# Reignition delay and minimum duty cycle from residual electrons

## Statement

A discharge is switched off for a time $t_\text{off}$ and on for a time $t_\text{on}$. The period is $\tau=t_\text{on}+t_\text{off}$ and the duty cycle is $D=t_\text{on}/\tau$. Let $n$ be the volume-averaged electron density and $n_0$ its value in continuous-wave (CW) operation, which is also its value when the power is first switched off. The premises are:

1. Electrons are lost at the rate $\nu_d n$, with the same constant $\nu_d>0$ in both phases.
2. Ionisation by electron impact is the sole source of electrons, and it stops when the power goes off.
3. While the power is on and $n<n_0$, the ionisation rate is $\nu_i n$ with a constant $\nu_i>\nu_d$.
4. Once $n$ has returned to $n_0$, the driver restores the CW condition, and $n$ stays at $n_0$ until the pulse ends.

Then the density recovers after the reignition delay

$$t_\text{ig}=\frac{\nu_d\,t_\text{off}}{\nu_i-\nu_d},$$

and it recovers before the pulse ends if and only if

$$D>D_\text{min}=\frac{\nu_d}{\nu_i}.$$

The frequency $\nu_i$ belongs to the regrowth stage. It is not the CW ionisation frequency $\nu_\text{cw}$, which equals $\nu_d$.

## Model of the nitrogen plasma

The gas is nitrogen at 50 mTorr, treated as an ideal gas of density $n_g=p/(k_BT_g)$. Electron temperatures $T$ are given in energy units. The ionisation frequency follows the model law

$$\nu(T)=n_g k_0\,e^{-E/T},$$

which increases with $T$. The driver holds the electrons at a temperature $T_r$ during regrowth, so that $\nu_i=\nu(T_r)$.

| Quantity | Value | Status |
|---|---|---|
| gas temperature $T_g$ | 300 K | assumed |
| rate prefactor $k_0$ | 10⁻¹⁴ m³/s | assumed |
| activation energy $E$ | 16 eV | assumed |
| loss frequency $\nu_d$ | 10000 s⁻¹ | assumed |
| regrowth temperature $T_r$ | 3 eV | assumed |
| off time $t_\text{off}$ | 200 µs | given |
| on time $t_\text{on}$ | 50 µs | given |

The gas density is 1.61 × 10²¹ m⁻³, and the duty cycle is 0.200. All results below are those of this model.

## A wrong attempt

**This derivation is wrong, and so is its answer.** It is set out so that the error can be located.

**W1.** During the off time the density falls to $n_0e^{-\nu_d t_\text{off}}$.

**W2.** In CW operation ionisation balances loss, $\nu(T_\text{cw})=\nu_d$. Hence

$$T_\text{cw}=\frac{E}{\ln(n_gk_0/\nu_d)},$$

which is 2.17 eV.

**W3.** The pulse restores the same discharge, so its ionisation frequency during regrowth is $\nu_i=\nu(T_\text{cw})$.

**W4.** The net growth rate is therefore $\nu_i-\nu_d=0$. The delay $t_\text{ig}$ is infinite, and the duty cycle must satisfy $D>\nu_d/\nu_i=1$.

**Wrong answer:** no pulsed operation lets the density recover, however short the off time.

## The symptom

The attempt contradicts its own starting point. Suppose that the CW plasma was first ignited from a seed density $n_s<n_0$. Under linear growth the time needed to reach $n_0$ is

$$t_s=\frac{\ln(n_0/n_s)}{\nu_i-\nu_d}.$$

With the frequency of W3 this time is infinite. The state of density $n_0$, from which W1 begins, could then never have been reached.

A second sign appears when the CW frequency is entered as a rounded number. Let the entered value be $\nu_i=(1+\delta)\nu_d$, where $\delta$ is the relative rounding error. The delay formula then gives

$$t_\text{ig}=\frac{t_\text{off}}{\delta}.$$

For $\delta=$ 0.01 this is 20 ms. For the same error with the opposite sign it is −20 ms, a negative delay. Both the size and the sign of the answer come from the rounding, because the formula has a pole at $\nu_i=\nu_d$.

## The faulty line

The faulty line is **W3**. Steps W1 and W2 follow from the premises, and W4 follows from W3.

The equation $\nu(T_\text{cw})=\nu_d$ was obtained by setting $dn/dt=0$. It describes a density that has stopped changing. Regrowth requires $dn/dt>0$, hence $\nu_i>\nu_d$. Since $\nu(T)$ increases with $T$, this means $T_r>T_\text{cw}$. The correct line is

$$\nu_i=\nu(T_r),\qquad T_r>T_\text{cw}.$$

In the model, $\nu_i$ is 7.77 × 10⁴ s⁻¹, against a CW value of 10000 s⁻¹.

## Mended derivation

**Decay.** With the power off, premises 1 and 2 give $dn/dt=-\nu_d n$. The residual density at the end of the off time is

$$n_\text{res}=n_0e^{-\nu_d t_\text{off}}.$$

In the model, a fraction 0.135 of the electrons remains.

**Regrowth.** Let $t=0$ be the instant at which the power returns. Premises 1 and 3 give $dn/dt=(\nu_i-\nu_d)n$, with the solution

$$n(t)=n_0\exp\left[-\nu_d t_\text{off}+(\nu_i-\nu_d)t\right].$$

**Delay.** The density equals $n_0$ when the exponent vanishes:

$$(\nu_i-\nu_d)\,t_\text{ig}=\nu_d\,t_\text{off}.$$

Division by the positive net growth rate gives the stated delay. In the model it is 29.5 µs, which is shorter than the on time of 50 µs.

**Duty cycle.** Recovery before the end of the pulse means $t_\text{ig}<t_\text{on}$. With $t_\text{off}=(1-D)\tau$ and $t_\text{on}=D\tau$, this becomes

$$\nu_d(1-D)<(\nu_i-\nu_d)D.$$

The term $-\nu_dD$ occurs on both sides and cancels. What remains is $\nu_d<\nu_iD$, or $D>\nu_d/\nu_i$. Each step can be reversed, so the condition is both necessary and sufficient. At equality the density reaches $n_0$ at the last instant of the pulse. $\blacksquare$

**Check over one period.** When recovery succeeds, the ionisation frequency is $\nu_i$ for a time $t_\text{ig}$ and $\nu_d$ for the rest of the pulse. Its integral over one period is

$$\nu_i t_\text{ig}+\nu_d(t_\text{on}-t_\text{ig})
=\nu_d t_\text{off}+\nu_d t_\text{on}=\nu_d\tau.$$

The right-hand side is the integral of the loss frequency. The net change of $\ln n$ over the period is therefore zero, as a repeating cycle requires.

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| ionisation frequency in regrowth | 10000 s⁻¹ | 7.77 × 10⁴ s⁻¹ |
| reignition delay | infinite | 29.5 µs |
| minimum duty cycle | 1 | 0.129 |
| $n/n_0$ at the end of the first pulse | 0.135 | 1 |
| verdict on $D=$ 0.200 | no recovery | recovery |

The slip overstates the minimum duty cycle by the factor $\nu_i/\nu_d$, which is 7.77. The error in the delay is unbounded.

The error in the density grows from pulse to pulse. With zero net growth, the density stays constant during each pulse and falls by the factor $e^{-\nu_dt_\text{off}}$ during each off time. After 5 periods the wrong attempt predicts $n/n_0=$ 4.54 × 10⁻⁵, whereas the mended model returns to $n/n_0=1$ in every pulse.

The slip also distorts the permitted off time. For a fixed on time, the condition $t_\text{ig}<t_\text{on}$ gives

$$t_\text{off}<t_\text{on}\left(\frac{\nu_i}{\nu_d}-1\right).$$

The mended limit is 339 µs, while the wrong attempt sets it to zero.

## Consequences

**Required regrowth temperature.** Since $\nu_d=\nu(T_\text{cw})$, the model law gives

$$D_\text{min}=\frac{\nu(T_\text{cw})}{\nu(T_r)}
=\exp\left[-E\left(\frac1{T_\text{cw}}-\frac1{T_r}\right)\right].$$

For a chosen duty cycle with $\ln(1/D)<E/T_\text{cw}$, recovery before the pulse ends therefore requires

$$T_r>\frac{T_\text{cw}}{1-(T_\text{cw}/E)\ln(1/D)}.$$

At $D=$ 0.200 the bound is 2.77 eV. The assumed regrowth temperature of 3 eV exceeds it.

How hot must the electrons be during regrowth for a given duty cycle to suffice? The plot shows $D_\text{min}$ against $T_r$ for $\nu_d=$ 10000 s⁻¹ and nitrogen at 50 mTorr and 300 K; recovery before the pulse ends requires a duty cycle above the curve. The curve starts close to 1 just above $T_\text{cw}=$ 2.17 eV, falls steeply as $T_r$ rises, and crosses $D=$ 0.200 at 2.77 eV.

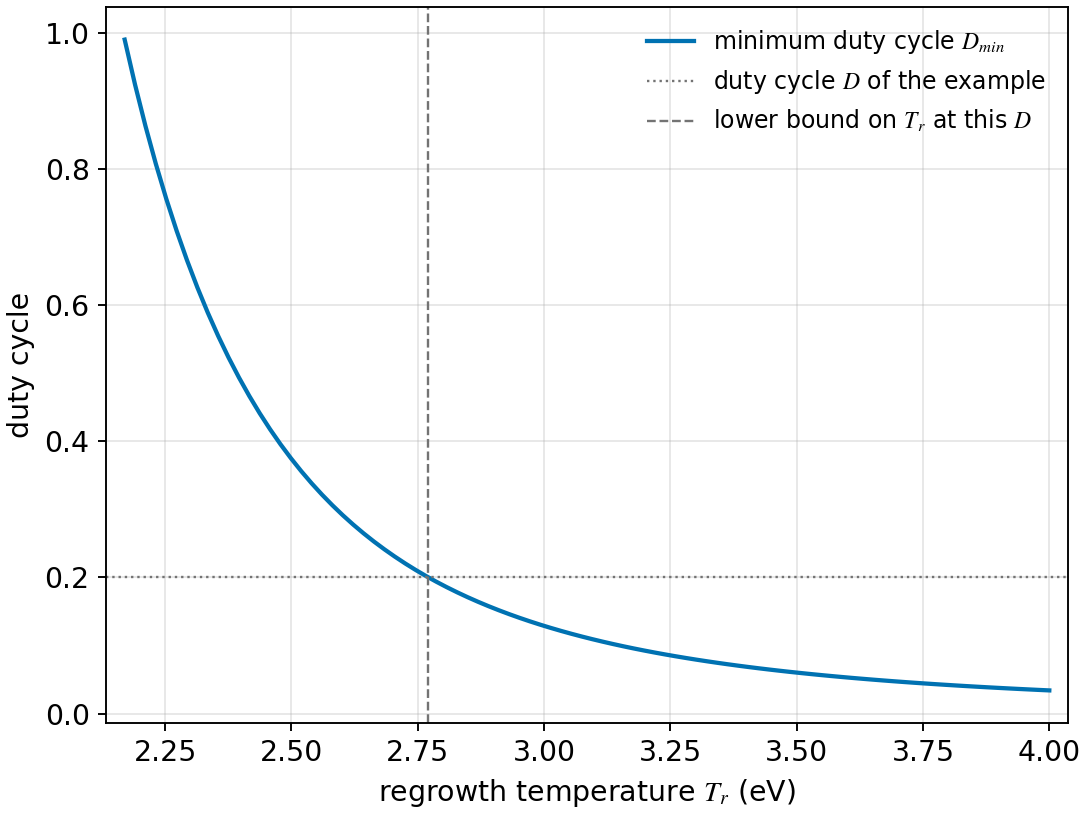

**Below the minimum duty cycle.** If $D<\nu_d/\nu_i$, the density does not return to $n_0$ and premise 3 holds throughout each pulse. Adding the exponents of one off time and one on time gives the factor per period

$$G=\exp\left[-\nu_dt_\text{off}+(\nu_i-\nu_d)t_\text{on}\right]
=\exp\left[(\nu_iD-\nu_d)\tau\right]<1.$$

The density at the end of successive pulses falls as $n_0G^m$, where $m$ counts the periods. For $D=$ 0.1 with the same off time, $G$ is 0.609.

**Different losses in the two phases.** Let the loss frequency be $\nu_a$ in the off phase and remain $\nu_d$ in the on phase. The vanishing exponent now gives

$$t_\text{ig}=\frac{\nu_a t_\text{off}}{\nu_i-\nu_d},$$

and $t_\text{ig}<t_\text{on}$ becomes

$$D>\frac{\nu_a}{\nu_i-\nu_d+\nu_a}.$$

For $\nu_a=\nu_d$ this reduces to $\nu_d/\nu_i$. With an assumed $\nu_a$ of 5000 s⁻¹, the delay is 14.8 µs and the minimum duty cycle is 0.0688. Inserting the CW value $\nu_i=\nu_d$ again gives the false bound $D>1$, whatever the value of $\nu_a$. A separate afterglow loss frequency therefore does not repair the slip; the regrowth ionisation frequency does.